GAILITIS AVERAGING ACROSS A NEW IONISATION THRESHOLD

1. Premises and conventions

An electron leaves a singly charged ion. A channel i is an ion level together with the angular state of the electron; E_i is its threshold. Open channels (E > E_i) carry indices i, j, k. One channel, c, has its threshold E_c just above or just below E. Below E_c it is closed.

(a) The Hamiltonian is real and the channel functions Φ_i are chosen real. Beyond a radius r0 the electron sees a pure Coulomb attraction by charge +1, without coupling between channels.
(b) Radiative decay of the final states is left out. The light is weak and linearly polarised, so first-order perturbation theory with a real dipole operator z applies.
(c) The initial state g is real and vanishes beyond r0.
(d) The short-range quantities K, χ and D defined below are continuous in energy through E_c.
(e) Channel c is coupled to at least one open channel: χ_ic ≠ 0 for some i.

Below E_c the effective quantum number ν is defined by

  E = E_c − Ry/ν²,  (1)

with the infinite-mass Rydberg energy Ry.

In each channel f_i and g_i are the real Coulomb pair. For an open channel they are energy-normalised: at large r, f_i ∝ sin θ_i and g_i ∝ −cos θ_i, with one common amplitude and the Coulomb phase θ_i. Below threshold the closed pair is fixed by its growing part: with β = π(ν − l_c) and a common growing function G(r),

  f_c = sin β · G + decaying part,  g_c = −cos β · G + decaying part.  (2)

Define φ_i^± = −g_i ± i f_i. For open channels φ^+ is outgoing and φ^− incoming, proportional to exp(±iθ_i). For channel c, (2) gives

  growing part of φ_c^± = (cos β ± i sin β) G = exp(±iβ) G.  (3)

2. Short-range solutions

Before any condition is set at infinity there are as many independent solutions as channels. For r > r0 a real set is

  F_j = Σ_i Φ_i (f_i δ_ij − g_i K_ij),  (4)

the factor 1/r being understood. K is real by (a) and symmetric by conservation of the Wronskian. Insert f = (φ^+ − φ^−)/(2i) and g = −(φ^+ + φ^−)/2. In matrix form

  f − gK = [φ^+ (1 + iK) − φ^− (1 − iK)]/(2i).

Multiply from the right by (1 − iK)⁻¹:

  M_j = Σ_i Φ_i (φ_i^+ χ_ij − φ_i^− δ_ij)/(2i),  χ = (1 + iK)(1 − iK)⁻¹.  (5)

Functions of K commute, so χ is symmetric, and

  χ†χ = (1 + iK)⁻¹(1 − iK)(1 + iK)(1 − iK)⁻¹ = 1.

Row c and column c of this unitary matrix give

  Σ_j |χ_cj|² = Σ_i |χ_ic|² = 1 − |χ_cc|²,  (6)

with sums over open channels. By (e) the sum is positive, hence |χ_cc| < 1.

The short-range dipole amplitudes are

  D_j = ∫ M_j z g,  or D = u(1 − iK)⁻¹,  u_j = ∫ F_j z g.  (7)

D and u are row vectors and u is real. By (c) the integrals stop at r0, so the growth of closed-channel functions at large r does not enter.

3. Closing channel c

Below E_c an acceptable solution has no growing part. For each open j form

  Ψ_j = M_j + A_j M_c.

Apart from the factor 1/(2i), its component in channel c is

  φ_c^+ (χ_cj + χ_cc A_j) − φ_c^− A_j.

By (3) its growing part vanishes if

  exp(iβ)(χ_cj + χ_cc A_j) − exp(−iβ) A_j = 0.

Divide by exp(iβ). Since l_c is an integer, exp(−2iβ) = exp(−2πiν), so

  A_j = −(χ_cc − exp(−2πiν))⁻¹ χ_cj.  (8)

The coefficient of φ_i^+ in open channel i is S_ij = χ_ij + χ_ic A_j:

  S_ij = χ_ij − χ_ic (χ_cc − exp(−2πiν))⁻¹ χ_cj.  (9)

This is the physical scattering matrix below E_c. Above E_c no closing condition remains and S = χ, including row and column c.

4. Photoionisation amplitudes

Photoionisation into channel j needs the final state whose outgoing wave lies in j alone. Complex conjugation exchanges φ^+ and φ^− in the open channels, so

  Ψ_j* = (open part) Σ_i Φ_i (φ_i^+ δ_ij − φ_i^− S_ij*)/(2i)

is that state. It has the outgoing coefficient of an energy-normalised f_j. Its dipole amplitude is ∫ (Ψ_j*)* z g = ∫ Ψ_j z g. Therefore

  d_j = D_j + D_c A_j = D_j − D_c (χ_cc − exp(−2πiν))⁻¹ χ_cj,  (10)

  σ_j = C |d_j|² below E_c.  (11)

The factor C is common to all channels and proportional to the photon energy, hence continuous at E_c. Above E_c the amplitudes are the D_j themselves:

  σ_j = C |D_j|²,  σ_c = C |D_c|².  (12)

5. Average over one cycle of ν

Hold χ, D and C at their values at E_c. Put w = exp(2πiν). Because |χ_cc w| < 1,

  −(χ_cc − 1/w)⁻¹ = w/(1 − χ_cc w) = Σ_{m≥0} χ_cc^m w^(m+1).  (13)

The series converges uniformly in ν, which permits term-by-term integration. The cycle average ⟨ ⟩ is the integral over ν from ν0 to ν0 + 1. For integers m and n

  ⟨w^m (w^n)*⟩ = δ_mn.  (14)

Let a and b be complex constants and consider a + b w/(1 − χ_cc w). Its expansion has the constant term a and the terms b χ_cc^m w^(m+1). Equation (14) removes all cross terms:

  ⟨|a + b w/(1 − χ_cc w)|²⟩ = |a|² + |b|² Σ_{m≥0} |χ_cc|^(2m)
              = |a|² + |b|²/(1 − |χ_cc|²).  (15)

Scattering: a = χ_ij and b = χ_ic χ_cj give the Gailitis average

  ⟨|S_ij|²⟩ = |χ_ij|² + |χ_ic|² |χ_cj|²/(1 − |χ_cc|²).  (16)

Photoionisation: a = D_j and b = D_c χ_cj give

  ⟨σ_j⟩ = C [ |D_j|² + |D_c|² |χ_cj|²/(1 − |χ_cc|²) ].  (17)

Check of flux: sum (16) over open i and use (6). The result is Σ_i |χ_ij|² + |χ_cj|² = 1, by unitarity of column j of χ. The averaged probabilities below E_c add up to one without channel c.

6. Total and partial cross sections at threshold

Sum (17) over open j. By (6) the factor multiplying |D_c|² becomes one:

  ⟨σ_tot⟩ = C [ Σ_j |D_j|² + |D_c|² ].  (18)

By (12) this is the total cross section just above E_c, where σ_c is included. The averaged total is continuous.

For one old channel, subtract (17) from (12):

  σ_j(above) − ⟨σ_j⟩(below) = −C |D_c|² B_j,  B_j = |χ_cj|²/Σ_k |χ_ck|².  (19)

The B_j are non-negative and sum to one. They are the fractions in which the strength C|D_c|² of the closed channel is shared among the open ones. The partial cross section σ_j jumps down if D_c χ_cj ≠ 0 and is continuous otherwise. The new partial cross section σ_c starts at C|D_c|², which equals the sum of the losses.

The same subtraction for scattering between old channels gives a step −|χ_ic|² |χ_cj|²/(1 − |χ_cc|²) in the averaged |S_ij|².

7. From an average over ν to an average over energy

Equation (1) gives dE = 2Ry ν⁻³ dν. An energy average over the cycle ν0 ≤ ν ≤ ν0 + 1 therefore carries the normalised weight

  W(ν) = 2ν⁻³ / [ν0⁻² − (ν0 + 1)⁻²].  (20)

The denominator is twice the mean of ν⁻³ over the cycle. That mean lies between (ν0 + 1)⁻³ and ν0⁻³. With ρ = 1 + 1/ν0 this yields ρ⁻³ ≤ W ≤ ρ³. Since ρ³ + ρ⁻³ ≥ 2, also 1 − ρ⁻³ ≤ ρ³ − 1, so |W − 1| ≤ ρ³ − 1. For any non-negative quantity σ,

  |⟨σ⟩_E − ⟨σ⟩| ≤ (ρ³ − 1) ⟨σ⟩.  (21)

As ν0 → ∞ the bound tends to zero, and the two averages agree in the limit.

In the same limit the cycle shrinks onto E_c, since its width is Ry[ν0⁻² − (ν0 + 1)⁻²]. The denominator in (13) obeys |1 − χ_cc w| ≥ 1 − |χ_cc| > 0. Small changes of χ, D and C thus change the cross sections by small amounts, uniformly in ν. Continuity of these quantities at E_c, premise (d), justifies using their threshold values. Equations (16) to (19) are therefore the threshold limits of energy averages over whole cycles.

8. One open channel: the profile being averaged

Let o be the sole open channel. Write a = K_oo, b = K_cc, k = K_oc, with k and u_o nonzero. From here on a and b have this meaning. Form the real solution F_o + s F_c. By (2) the growing part in c vanishes if

  s sin β + (k + b s) cos β = 0,  so s = −k/T,  T = b + tan πν.

The open part is then f_o − g_o K_e, with K_e = a − k²/T. Its amplitude is (1 + K_e²)^(1/2) times the energy-normalised one. Hence

  σ_o = C (u_o − u_c k/T)²/(1 + K_e²)
    = C (u_o T − u_c k)²/[T² + (aT − k²)²].  (22)

Set γ = k²/(1 + a²). Completing the square turns the denominator into (1 + a²)[(T − aγ)² + γ²]. With

  ε = (T − aγ)/γ,  q = a − u_c(1 + a²)/(u_o k),  (23)

the numerator is u_o² γ² (ε + q)², and

  σ_o = C u_o²/(1 + a²) · (q + ε)²/(1 + ε²).  (24)

This is a Fano profile repeated in every cycle. The identity

  (q + ε)²/(1 + ε²) = 1 + q² − (1 − qε)²/(1 + ε²)

puts the maximum, for q ≠ 0, at ε = 1/q with height factor 1 + q². The zero lies at ε = −q. Over one cycle tan πν takes each real value once, so each cycle holds one such maximum and one zero.

9. Numerical illustration: Mg at the Mg+ 3p threshold

Model: Mg starts in 3s² ¹S and is excited to ¹P° final states. The open channel o is 3s εp. The channel c is 3p nd below the Mg+ 3p threshold and 3p εd above it. The 3p ns and 3p εs channels and the fine structure of 3p are left out of the model. All short-range parameters are assumed:

  K_oo = 0.3, K_oc = 0.6, K_cc = 0.5;
  u_o = 1, u_c = 1.5, in a common dipole unit u1.

Cross sections below are in units of C u1². They are results of the model.

Step 1, short-range matrices. Equations (5) and (7) give

  |χ_cc|² = 0.316, |χ_co|² = 0.684,
  |D_o|² = 0.551, |D_c|² = 1.08.

Step 2, resonances. Equation (23) gives q = −2.42. Take the cycle from ν0 = 20 to ν0 + 1, which is 3.16 meV wide. Solving tan πν = γ(ε + a) − b for ν in this cycle gives:

  maximum: ν = 20.84, 31.3 meV below threshold, σ_o = 6.31;
  zero: ν = 20.12, 33.6 meV below threshold.

Step 3, average below threshold. There is one open channel, so B_o = 1 and (17) becomes ⟨σ_o⟩ = C(|D_o|² + |D_c|²). Numerical integration of |d_o|² over the cycle gives 1.631; the formula gives 1.631.

Step 4, comparison across the threshold.

  Quantity        below, averaged   just above
  Mg+ 3s partial    1.63        0.551
  Mg+ 3p partial    0           1.08
  Total         1.63        1.63

The 3s partial cross section falls by 66.2 % of its averaged value. The 3p partial cross section opens with the amount lost, and the total is continuous.

Within one cycle below threshold σ_o runs from zero to a maximum of 6.31, while its average over ν equals the total just above threshold and lies well above the 3s partial cross section there. The curve shows σ_o against ν from 20 to 21, with K_oo = 0.3, K_oc = 0.6, K_cc = 0.5, u_o = 1 and u_c = 1.5 held fixed; the horizontal lines mark the values from the table.

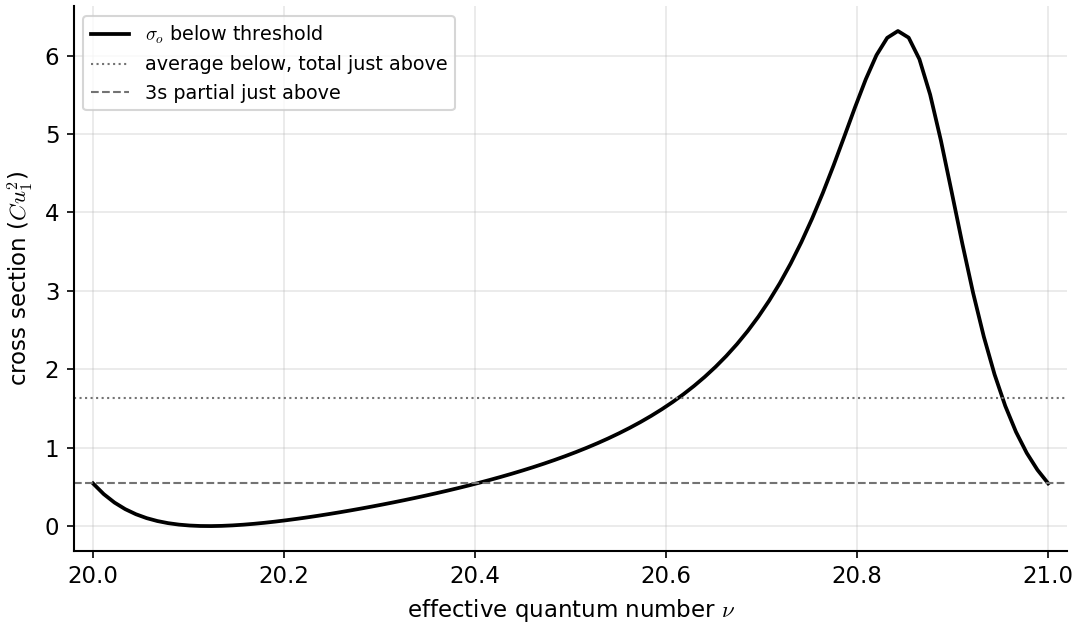

Step 5, energy weighting. With the weight (20) the average over this cycle is 1.573. Its relative difference from the ν average is 0.036, within the bound ρ³ − 1 = 0.16 of (21).